# Appendix: Dynamic offset from bitline capacitance imbalance

## Model and threshold

Two identical cross-coupled n-channel transistors discharge bitlines of constant capacitances to ground $C_{1,2}=C(1\pm\delta/2)$, where $\delta=\Delta C/C$ and $0<\delta<2$. Transistor 1 draws $I_1$ from line 1 and is gated by line 2, and conversely. A tail source holds $I_1+I_2=2I$ steady. Both transistors remain saturated and obey the assumed law

$$x\equiv\frac{I_D}{I_s}=q(1+q),\qquad \frac{V_{GS}-V_T}{nU}=f(x)\equiv2q+\ln q .$$

Here $U=kT/e$, $n$ is the slope factor, $V_T$ the threshold voltage and $I_s$ a current scale. Hence $q(x)=(\sqrt{1+4x}-1)/2$ and $f'(x)=1/q(x)$.

The difference $v=V_1-V_2$ obeys

$$\dot v=\frac{I_2}{C_2}-\frac{I_1}{C_1}.$$

The right side increases with $v$, so its zero is the decision threshold. There $I_{1,2}=I(1\pm\delta/2)$ and $v=-V_{os}$, with

$$V_{os}=nU\left\{f[i(1+\delta/2)]-f[i(1-\delta/2)]\right\},\qquad i=I/I_s.\tag{1}$$

A signal lowering the heavier line must therefore exceed $V_{os}$ to be read correctly.

## Dimensional analysis

Since $V_T$ cancels, six quantities remain: $V_{os}$, $nU$, $I$, $I_s$, $C$ and $\Delta C$. Their three independent dimensions leave three groups, $V_{os}/nU$, $i$ and $\delta$. At fixed $\delta$, the mean capacitance sets the time scale $\tau_s=CnU/I_s$ without affecting the offset.

## Small imbalance

Equation (1) is odd in $\delta$. Writing $q=q(i)$ and using $f'''=2(1+3q)/[q^3(1+2q)^3]$ gives

$$V_{os}=V_0\left[1+\frac{(1+q)^2(1+3q)}{12(1+2q)^3}\,\delta^2+O(\delta^4)\right],$$

$$V_0=\frac{I}{g_m}\frac{\Delta C}{C}=nU(1+q)\,\delta,\tag{2}$$

where $g_m=I_sq/nU$ is each transistor's transconductance at current $I$. The coefficient of $\delta^2$ falls monotonically from $1/12$ to $1/32$ as $i$ grows.

## Small and large current

Define the square-law overdrive $V_{ov}=2nU\sqrt i$. Expanding $q$ in (2) yields

$$V_0=nU\delta\,[1+i+O(i^2)]\qquad(i\ll1,\ \text{weak inversion}),$$

$$V_0=\frac{V_{ov}}{2}\,\delta\left[1+\frac{1}{2\sqrt i}+O(i^{-1})\right]\qquad(i\gg1,\ \text{square law}).$$

The asymptotes cross at $i=1$, or $V_{ov}=2nU$, where $V_0$ exceeds either by a factor 1.62.

## Large imbalance

Put $\epsilon=1-\delta/2$. At fixed $\delta$, equation (1) tends to $nU\ln(C_1/C_2)$ for $i\to0$. For $i\epsilon\gg1$ it approaches

$$V_{ov}\left(\sqrt{2-\epsilon}-\sqrt\epsilon\right)=V_{ov}\left[\sqrt2-\sqrt\epsilon+O(\epsilon)\right].$$

This approach to a plateau ends near $i\epsilon=1$, or $C_1/C_2=2i-1$, where transistor 2 enters weak inversion. For $\epsilon\to0$ at fixed $i$, the expansion $f(x)=\ln x+x+O(x^2)$ gives a logarithmic divergence:

$$\frac{V_{os}}{nU}=f(2i)-\ln(i\epsilon)-i\epsilon\left[1+\frac1{q(2i)}\right]+O(\epsilon^2).$$

## Slow and fast sensing

The balanced latch amplifies a small difference with time constant $\tau=C/g_m=\tau_s/q$. Eliminating $q$ from (2) gives

$$V_0=nU\delta\left(1+\frac{\tau_s}{\tau}\right).\tag{3}$$

Slow sensing approaches the floor $nU\delta$ with relative correction $\tau_s/\tau$. Fast sensing approaches the constant product $V_0\tau=nU\delta\,\tau_s$ with relative correction $\tau/\tau_s$. The crossover $\tau=\tau_s$ lies at $i=2$.

## Open-bitline edge array

Consider an edge array whose active and reference lines differ by $\delta$ = 0.1 at 300 K. Assume $C$ = 50 fF, $n$ = 1.4 and $I_s$ = 1 µA. The model's floor is then 3.62 mV, and $\tau_s$ = 1.81 ns.

| $I$ (µA) | $V_{os}$ from (1) (mV) | $V_{ov}\delta/2$ (mV) | $\tau$ (ns) |
|---|---|---|---|
| 0.1 | 3.95 | 1.14 | 19.8 |
| 1 | 5.86 | 3.62 | 2.93 |
| 20 | 18.1 | 16.2 | 0.452 |

In each row $V_{os}$ exceeds $V_0$ by less than the fraction $\delta^2/12$, or 0.083 percent. By (3), keeping $V_0$ within an assumed budget of 10 mV requires $\tau\ge$ 1.03 ns, corresponding to at most 4.87 µA per side.

The plot below shows $V_{os}$ from (1) against $I$ for this array, with $\delta$ = 0.1, $T$ = 300 K, $n$ = 1.4 and $I_s$ = 1 µA held fixed. The offset rises from the floor $nU\delta$ in weak inversion and approaches the square-law value $V_{ov}\delta/2$ from above. The two asymptotes cross at $I=I_s$, where the offset exceeds either by a factor of about 1.62, and the offset reaches the 10 mV budget at a lower current than the square law alone would allow.

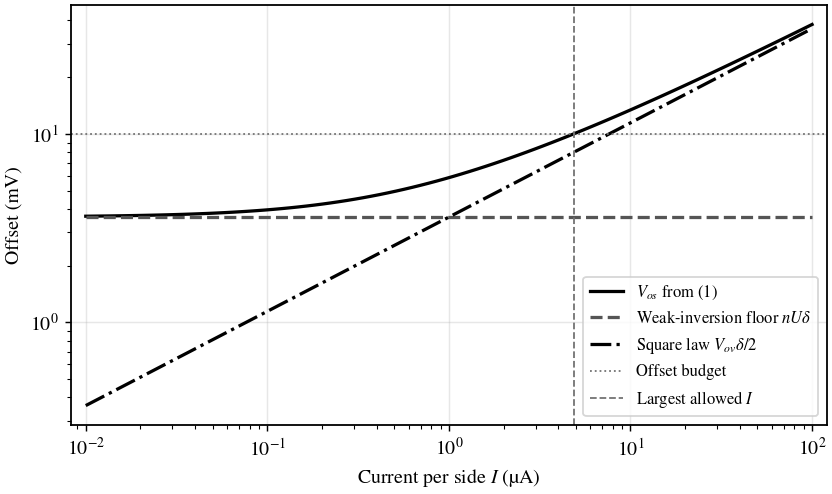

